Dear colleague,

The resistance of an amorphous film drifts as a power of time if its defects relax over a flat spectrum of barriers and each relaxed defect raises the conduction barrier by the same amount, provided the time lies well between the shortest and the longest relaxation time. Such times exist when the spectrum is much wider than the thermal energy at which the film is held. I build this result for you in six problems. In a seventh I apply it to a model of your as-deposited amorphous Ge$_2$Sb$_2$Te$_5$ film at 320 K.

## Premises

I write $k$ for Boltzmann's constant, $\ln$ for the natural logarithm and $\gamma$ for Euler's constant. Its value is 0.5772, and it enters through the integral

$$\int_0^\infty e^{-u}\ln u\,du=-\gamma. \tag{1}$$

The model has five premises.

**Defects.** The film contains many independent defects, all unrelaxed at the end of deposition, which I treat as an instant and call $t=0$. No defects are created afterwards, and the film stays amorphous.

**Kinetics.** Each defect relaxes once and irreversibly, by first-order kinetics, over a fixed barrier $E$. At temperature $T$ its mean relaxation time is

$$\tau(E,T)=\tau_0\,e^{E/kT}, \tag{2}$$

where the attempt time $\tau_0$ is the same for all defects and all temperatures.

**Spectrum.** The barriers are distributed uniformly between a lower edge $E_1>0$ and an upper edge $E_2$. The width of this flat spectrum is $W=E_2-E_1$.

**Conduction.** At the read temperature $T_r$ the ohmic resistance is

$$R=R_p\,e^{E_\sigma/kT_r}, \tag{3}$$

with a prefactor $R_p$ that depends on neither time nor temperature. The conduction barrier $E_\sigma$ equals $E_0$ in the unrelaxed film. Each relaxed defect raises it by the same amount, whatever its own barrier, and at a fixed state of the defects $E_\sigma$ does not depend on temperature.

**Protocol.** You hold the film at the annealing temperature $T_a$ and read it at $T_r$. The reading leaves the state of the defects unchanged; Problem 4 bounds the error of this premise for $T_r\le T_a$.

## Problem 1. The relaxation front

*Find the probability $S$ that a defect with barrier $E$ is still unrelaxed at time $t$. Show that at constant temperature $S$ is a step in $E$ which moves without changing shape, and find its position and width.*

**Solution.** First-order kinetics means $dS/dt=-S/\tau$ with $S=1$ at $t=0$. For any temperature history $T(t)$ the solution is

$$S=e^{-X},\qquad X(E,t)=\int_0^t\frac{dt'}{\tau(E,T(t'))}. \tag{4}$$

I call $X$ the exposure. The exposures of successive stages of a heat treatment add.

At the constant temperature $T_a$ the exposure is $X=(t/\tau_0)\,e^{-E/kT_a}$. Moving the factor $t/\tau_0$ into the exponent gives

$$S=\exp\!\left[-e^{-(E-E_*)/kT_a}\right],\qquad E_*(t)=kT_a\ln\frac{t}{\tau_0}. \tag{5}$$

Barrier and time enter through the single combination $E-E_*(t)$, so the curve moves rigidly along the barrier axis. For barriers many $kT_a$ below $E_*$ the survival probability tends to zero, and for barriers many $kT_a$ above it tends to one. At $E=E_*$ it equals $1/e$. I call $E_*$ the front.

To find the width, invert (5): $E-E_*=-kT_a\ln(-\ln S)$. The barriers at which $S=1/10$ and $S=9/10$ are therefore separated by

$$\Delta E=kT_a\ln\frac{\ln 10}{\ln(10/9)},$$

which is 3.08 times $kT_a$. The front advances by $kT_a\ln 10$ in each decade of time. The annealing temperature thus sets both the width of the step and its speed on a logarithmic clock.

## Problem 2. The relaxed barrier range

*Define the relaxed barrier range as*

$$\Lambda(t)=\int_{E_1}^{E_2}\left[1-S(E,t)\right]dE. \tag{6}$$

*Evaluate it at constant $T_a$, and find the times at which it is logarithmic in $t$.*

**Solution.** Because the spectrum is flat, $\Lambda/W$ is the fraction of all defects that have relaxed. Write $\tau_1=\tau(E_1,T_a)$ and $\tau_2=\tau(E_2,T_a)$ for the shortest and longest relaxation times. Take the exposure $u=t/\tau(E,T_a)$ as the variable of integration. Then $dE=-kT_a\,du/u$, and $u$ falls from $t/\tau_1$ to $t/\tau_2$ as $E$ crosses the spectrum. Hence

$$\Lambda=kT_a\left[\operatorname{Ein}\frac{t}{\tau_1}-\operatorname{Ein}\frac{t}{\tau_2}\right],\qquad \operatorname{Ein}x=\int_0^x\frac{1-e^{-u}}{u}\,du. \tag{7}$$

We need this function at small and at large arguments. Its integrand lies between zero and one, so $0<\operatorname{Ein}x<x$, and $\operatorname{Ein}x$ approaches $x$ for small $x$. For large arguments, integrate by parts and use (1):

$$\operatorname{Ein}x=(1-e^{-x})\ln x+\gamma+\int_x^\infty e^{-u}\ln u\,du.$$

A second integration by parts turns the last integral into $e^{-x}\ln x+J(x)$, where

$$J(x)=\int_x^\infty\frac{e^{-u}}{u}\,du,\qquad 0<J(x)<\frac{e^{-x}}{x}.$$

The upper bound follows from $1/u<1/x$ in the integrand. Thus $\operatorname{Ein}x=\ln x+\gamma+J(x)$, and (7) becomes

$$\Lambda=kT_a\left[\ln\frac{t}{\tau_1}+\gamma+J\!\left(\frac{t}{\tau_1}\right)-\operatorname{Ein}\frac{t}{\tau_2}\right]. \tag{8}$$

The last two terms are the corrections from the two edges of the spectrum. The first is smaller than $(\tau_1/t)\,e^{-t/\tau_1}$ and the second is smaller than $t/\tau_2$. Both are small compared with one in the window $\tau_1\ll t\ll\tau_2$. Since $\tau_2/\tau_1=e^{W/kT_a}$, such a window exists when $W\gg kT_a$. Inside it,

$$\Lambda=kT_a\left[\ln\frac{t}{\tau_0}+\gamma\right]-E_1=E_*+\gamma kT_a-E_1. \tag{9}$$

The smooth step therefore counts as many relaxed defects as would a sharp edge placed at $E_*+\gamma kT_a$.

Outside the window the logarithm is lost. For $t\ll\tau_1$, equation (7) gives the linear growth $\Lambda=kT_a\,t\,(1/\tau_1-1/\tau_2)$. For $t\gg\tau_2$ it gives $\Lambda=kT_a\ln(\tau_2/\tau_1)=W$, and all defects have relaxed.

## Problem 3. The power law

*Find $R(t)$ inside the window. Then find the slope of $\ln R$ against $\ln t$ at any time, the interval in which that slope is constant to a given tolerance, and the final resistance.*

**Solution.** Each relaxed defect contributes equally to $E_\sigma$, so the rise of the conduction barrier is proportional to the relaxed fraction $\Lambda/W$. Write the rise after complete relaxation as $cW$. This defines the dimensionless coupling $c$ and gives

$$E_\sigma(t)=E_0+c\,\Lambda(t). \tag{10}$$

The conduction barrier rises by the fraction $c$ of the relaxed barrier range. By the premises, $c$ depends on neither temperature.

Choose a reference time $t_0$ and let $R_0=R(t_0)$, read at the same $T_r$ as all other points. The prefactor and $E_0$ cancel from the ratio of two readings:

$$\ln\frac{R(t)}{R_0}=\frac{c\,[\Lambda(t)-\Lambda(t_0)]}{kT_r}. \tag{11}$$

If $t$ and $t_0$ both lie in the window, (9) gives $\Lambda(t)-\Lambda(t_0)=kT_a\ln(t/t_0)$. Exponentiating (11), we obtain

$$\boxed{R(t)=R_0\left(\frac{t}{t_0}\right)^{\nu},\qquad \nu=c\,\frac{T_a}{T_r}.} \tag{12}$$

The relaxed range is logarithmic in time and the resistance is exponential in that range; together they make a power law. At given $c$ the exponent contains neither the attempt time nor the edges of the spectrum. A different choice of $t_0$ within the window changes $R_0$ and leaves $\nu$ unchanged.

For the slope at any time, differentiate (7), using $x\,d(\operatorname{Ein}x)/dx=1-e^{-x}$:

$$\frac{d\Lambda}{d\ln t}=kT_a\left(e^{-t/\tau_2}-e^{-t/\tau_1}\right). \tag{13}$$

The local exponent, which is the slope of your double-logarithmic plot, is then

$$\nu_{\rm loc}=\frac{d\ln R}{d\ln t}=\nu\left(e^{-t/\tau_2}-e^{-t/\tau_1}\right). \tag{14}$$

It lies between zero and $\nu$. Its relative shortfall is

$$1-\frac{\nu_{\rm loc}}{\nu}=\left(1-e^{-t/\tau_2}\right)+e^{-t/\tau_1}\le\frac{t}{\tau_2}+e^{-t/\tau_1}.$$

Allow each term on the right half of a tolerance $\delta$. The shortfall is then at most $\delta$ throughout

$$\tau_1\ln\frac{2}{\delta}\le t\le\frac{\delta}{2}\,\tau_2. \tag{15}$$

For the final resistance put $\Lambda=W=kT_a\ln(\tau_2/\tau_1)$ in (11), with $\Lambda(t_0)=kT_a[\ln(t_0/\tau_1)+\gamma]$. The result is

$$\frac{R_{\rm sat}}{R_0}=\left(\frac{e^{-\gamma}\tau_2}{t_0}\right)^{\nu}. \tag{16}$$

The drift ends at the value that the power law would reach at the time $e^{-\gamma}\tau_2$.

## Problem 4. The two temperatures

*(a) Find the drift when the film is annealed and read at one temperature. (b) Compare the Arrhenius slope of one aged film with that of a set of films, each aged and read at its own temperature. (c) Bound the error caused by relaxation during readings at $T_r\le T_a$.*

**Solution.** (a) For $T_a=T_r=T$, equation (12) gives

$$\nu=c.$$

The front advances by $kT$ per unit of $\ln t$, while $\ln R$ responds to the conduction barrier with the factor $1/kT$, and the two factors cancel. The exponent is therefore the same at every temperature for which your measuring times lie in the window, although each single relaxation is thermally activated. The temperature moves the window itself, through $\tau_1$ and $\tau_2$.

With separate temperatures the cancellation is incomplete. At fixed $T_r$ the exponent is proportional to $T_a$, and at fixed $T_a$ it is proportional to $1/T_r$. You obtain the coupling from any such measurement as $c=\nu T_r/T_a$.

(b) Take one film of age $t$ and vary $T_r$ with its defects frozen. By (3), the slope of $\ln R$ against $1/kT_r$ is $E_\sigma=E_0+c\Lambda(t)$. By (9), this slope grows by $c\,kT_a\ln 10$ per decade of age, which gives you a second way to measure $c$.

Now take identical films, each held and read at its own temperature $T$, and compare them at a common age inside all their windows. Inserting (9) and (10) in (3) gives

$$R=R_p\left(\frac{e^{\gamma}t}{\tau_0}\right)^{c}\exp\frac{E_0-cE_1}{kT}. \tag{17}$$

The slope of $\ln R$ against $1/kT$ is now $E_0-cE_1$, independent of age and smaller than the conduction barrier of any of the films. The difference arises because the warmer films have relaxed further: the part of $c\Lambda$ proportional to $T$ appears in (17) as a prefactor.

(c) Let $t$ be the time spent at $T_a$, and $t_r$ the total time spent at $T_r\le T_a$. By (4) the readings add the exposure $t_r/\tau(E,T_r)$. Since all barriers are positive, this is at most $t_r/\tau(E,T_a)$, so the readings relax no more than would an extra time $t_r$ at $T_a$. Equation (13) shows that $d\Lambda/dt\le kT_a/t$. The added relaxed range is therefore at most $kT_a\,t_r/t$, and the added resistance obeys

$$0\le\Delta\ln R\le\nu\,\frac{t_r}{t}. \tag{18}$$

## Problem 5. What flatness contributes

*Replace the flat spectrum by a tilted one, with relative density $w(E)=1+s\,(E-E_m)$, where $E_m=(E_1+E_2)/2$ and $|s|W<2$. Find the local exponent inside the window.*

**Solution.** The condition on $s$ keeps the density positive. The integral of $w$ over the spectrum is still $W$, so the number of defects and the total rise $cW$ are unchanged. Equation (10) holds with $w(E)$ inserted under the integral (6).

With $u=t/\tau(E,T_a)$ we have $\partial(1-S)/\partial\ln t=u\,e^{-u}$, and by (5) the barrier belonging to $u$ is $E=E_*-kT_a\ln u$. The change of variable of Problem 2 gives

$$\nu_{\rm loc}=\nu\int_{t/\tau_2}^{t/\tau_1}w(E_*-kT_a\ln u)\,e^{-u}\,du,$$

where $\nu$ still stands for $cT_a/T_r$. The local exponent is thus proportional to the density of barriers averaged over the step at the front. Inside the window the limits tend to zero and infinity, and (1) gives

$$\nu_{\rm loc}=\nu\left[1+s\left(E_*+\gamma kT_a-E_m\right)\right]. \tag{19}$$

Because $E_*$ advances by $kT_a\ln 10$ per decade, the local exponent changes by $\nu s\,kT_a\ln 10$ per decade. A density that rises with the barrier bends the double-logarithmic plot upward, and a falling density bends it downward. Among these linear spectra, the plot is straight if and only if $s=0$. For $s\ne0$ the exponent at $T_a=T_r$ also acquires a temperature dependence through $E_*+\gamma kT_a$, so both the straight line and the temperature-independent value $\nu=c$ rest on flatness.

## Problem 6. A film with a past

*Return to the flat spectrum. After deposition the film is stored for a time $t_s$ at a temperature $T_s$ and then brought to $T_a$. In this problem count $t$ from the moment of heating. Find the drift, taking $t_s$ to lie inside the window of $T_s$.*

**Solution.** By (4) the exposures of the two stages add:

$$X=\frac{t_s}{\tau_0}\,e^{-E/kT_s}+\frac{t}{\tau_0}\,e^{-E/kT_a}. \tag{20}$$

Define the equivalent age $t_e$ as the time at $T_a$ that produces the same relaxed range as the storage, and take $t_e$ and $t+t_e$ to lie inside the window of $T_a$. By (9),

$$T_a\left[\ln\frac{t_e}{\tau_0}+\gamma\right]=T_s\left[\ln\frac{t_s}{\tau_0}+\gamma\right],$$

so that

$$t_e=\tau_0\,e^{-\gamma}\left(\frac{e^{\gamma}t_s}{\tau_0}\right)^{T_s/T_a}. \tag{21}$$

The two treatments leave steps of different widths, because the width is proportional to the temperature. To follow this difference, put $u=t_e/\tau(E,T_a)$, $b=1+t/t_e$ and $\varepsilon=T_a/T_s-1$. With (21), the first term of (20) is $u\,(e^{\gamma}u)^{\varepsilon}$ and the second is $(b-1)u$. Expanding in $\varepsilon$ gives

$$X=bu+\varepsilon\,u\,(\gamma+\ln u)+O(\varepsilon^2).$$

At zeroth order $X=bu=(t+t_e)/\tau(E,T_a)$, which is the exposure of a film kept at $T_a$ for the time $t+t_e$. The power law then holds with a shifted clock:

$$R(t)=R_0\left(\frac{t+t_e}{t_0+t_e}\right)^{\nu},\qquad \frac{d\ln R}{d\ln t}=\nu\,\frac{t}{t+t_e}. \tag{22}$$

For $T_s=T_a$ we have $\varepsilon=0$ and $t_e=t_s$, and there is no correction. Otherwise the first-order term changes $1-S$ by $\varepsilon\,u\,(\gamma+\ln u)\,e^{-bu}$. Integrate this with the weight $kT_a\,du/u$ from zero to infinity, substitute $v=bu$ and use (1):

$$\Delta\Lambda=\varepsilon kT_a\int_0^\infty(\gamma+\ln u)\,e^{-bu}\,du=-\varepsilon kT_a\,\frac{\ln b}{b}. \tag{23}$$

This vanishes at $t=0$ and again for $t\gg t_e$. The function $\ln b/b$ has its maximum $1/e$ at $b=e$, so to first order the correction to $\ln R$ is at most $\nu|\varepsilon|/e$ in magnitude.

Equation (22) tells you what a plot against the time since heating shows. The slope is close to zero for $t\ll t_e$, equals $\nu/2$ at $t=t_e$, and approaches $\nu$ for $t\gg t_e$. The initial plateau is the time that the front needs at $T_a$ to pass the barriers already emptied in storage.

## Problem 7. The as-deposited film at 320 K

*Represent the amorphous Ge$_2$Sb$_2$Te$_5$ film by a model with the following assumed parameters. They are round model values, and all results below belong to the model and are not measured properties of the material.*

| Assumed parameter | Value |
|---|---|
| Attempt time $\tau_0$ | 10⁻¹³ s |
| Lower edge $E_1$ | 0.5 eV |
| Upper edge $E_2$ | 1.4 eV |
| Initial conduction barrier $E_0$ | 0.3 eV |
| Coupling $c$ | 0.1 |

*The film is held at 320 K from the end of deposition, and the reference time $t_0$ is 100 s. (a) Find the interval (15) for a tolerance $\delta$ of 0.01. (b) Find the drift when the film is read at 320 K. (c) Find the exponent when it is read at 280 K. (d) Find the effect of an assumed tilt $s$ of 1 per eV. (e) For the flat spectrum, find the slope that you would measure at 320 K if the film had first been stored for 10⁶ s at 295 K.*

**Solution.** (a) The thermal energy $kT_a$ is 27.6 meV, and the spectrum is 32.6 times as wide. The step of Problem 1 has a width of 85.1 meV and advances by 63.5 meV per decade. By (2), $\tau_1$ is 7.49 × 10⁻⁶ s and $\tau_2$ is 1.12 × 10⁹ s. The interval (15) runs from 3.97 × 10⁻⁵ s to 5.60 × 10⁶ s, which is 11.1 decades, and it contains $t_0$.

(b) With $T_r=T_a$ the exponent is $\nu=c$, here 0.100. Each decade of age multiplies the resistance by 1.26 and raises the conduction barrier by 6.35 meV.

The table compares the power law (12) with the result of (8) and (11), which includes the upper edge. Already at $t_0$ the ratio $t/\tau_1$ is 1.33 × 10⁷, so I drop the lower-edge terms of (8) and (14), both of which are bounded there by $e^{-t/\tau_1}$.

| $t$ (s) | $\Lambda$ (eV) | $E_\sigma$ (eV) | $R/R_0$, power law | $R/R_0$, with edge | $\nu_{\rm loc}$ |
|---|---|---|---|---|---|
| 100 | 0.468 | 0.347 | 1 | 1 | 0.100 |
| 10⁴ | 0.595 | 0.360 | 1.58 | 1.58 | 0.100 |
| 10⁶ | 0.722 | 0.372 | 2.51 | 2.51 | 0.0999 |
| 10⁸ | 0.847 | 0.385 | 3.98 | 3.95 | 0.0915 |
| 10¹⁰ | 0.900 | 0.390 | 6.31 | 4.78 | 1.32 × 10⁻⁵ |

Up to 10⁶ s the two resistance columns differ by less than one part in a thousand. At 10⁸ s the resistance lies 0.87 per cent below the power law. In the last row the age exceeds $\tau_2$, and the resistance ratio has reached, to better than one part in a thousand, the limit 4.78 given by (16).

The step from (8) to the power law (12) drops the two edge terms, and the plot shows where you may do so by comparing (12) with the full result of (7) and (11), for $c$ = 0.1, $T_a=T_r$ = 320 K and $t_0$ = 100 s. On logarithmic axes the two follow the same straight line of slope $\nu$ in the window $\tau_1\ll t\ll\tau_2$. Outside it the full result levels off, at the unrelaxed value $R/R_0$ = 0.183 for $t\ll\tau_1$ and at 4.78 for $t\gg\tau_2$.

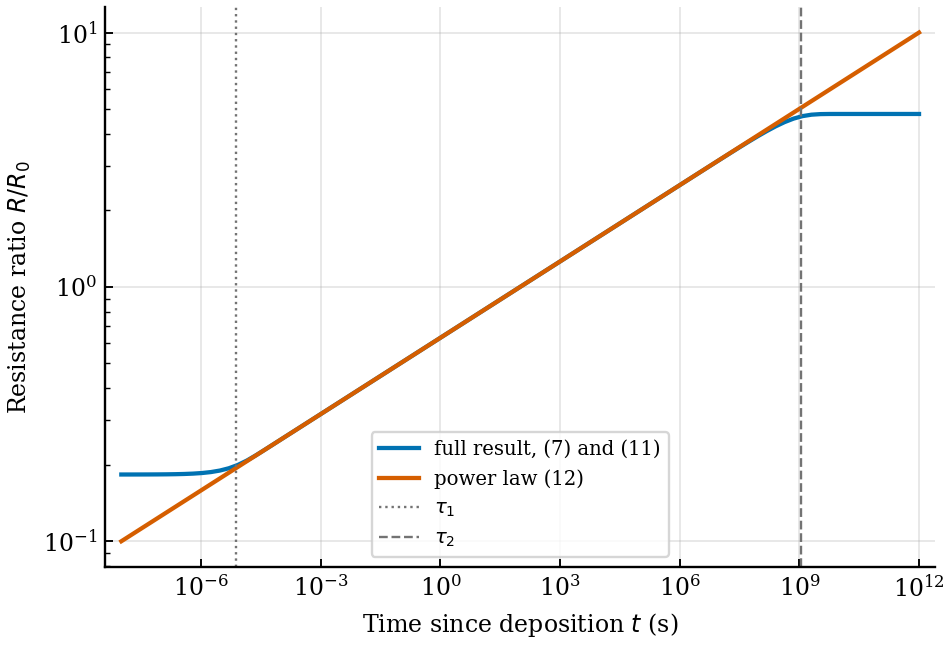

At the age of 10⁴ s, a temperature sweep with frozen defects gives an Arrhenius slope of 0.360 eV. A set of films, each aged and read at its own temperature, gives 0.250 eV by (17).

(c) Reading the same film at 280 K leaves the history of its defects unchanged but multiplies the exponent by $T_a/T_r$. The exponent becomes 0.114, and each decade multiplies the resistance by 1.30. If your readings have taken 10 s in total by the age of 10⁴ s, then by (18) they have added at most 1.1 × 10⁻⁴ to $\ln R$.

(d) With the tilt, and reading at 320 K, equation (19) gives a local exponent of 0.102 at 100 s and of 0.127 at 10⁶ s. The increase is 0.00635 per decade. Over the same interval the exponent of the flat spectrum stays within the relative tolerance $\delta$ of $c$, so the change of slope distinguishes the two spectra.

(e) The storage time lies inside the window at 295 K. By (21) it is equivalent to an age of 3.13 × 10⁴ s at 320 K. The parameter $\varepsilon$ is 0.0847, so the first-order correction to $\ln R$ is at most 0.0031.

Suppose you read the film at 100 s and at 10⁴ s after heating and take the slope of $\ln R$ against $\ln t$ between the two points. The shifted power law (22) gives 0.0059, and numerical integration of (6) with the full exposure (20) gives 0.0056. Both are less than a tenth of $c$, although the defects and their coupling are those of part (b). Plotted against $\ln(t+t_e)$, the same two numerically integrated points have the slope 0.094, which is within a tenth of $c$.

For a film stored inside the window of $T_s$, with $|\varepsilon|\ll1$, the shifted power law (22) holds to zeroth order in $\varepsilon$ while $t_e$ and $t+t_e$ lie inside the window of $T_a$; the first-order correction to $\ln R$ is at most $\nu|\varepsilon|/e$ in magnitude. For the model film held at 320 K from the end of deposition, the drift inside the window is $R=R_0(t/t_0)^{\nu}$, with $t$ counted from deposition and $\nu=cT_a/T_r$: you will find 0.100 when you read at 320 K, and 0.114 when you read at 280 K.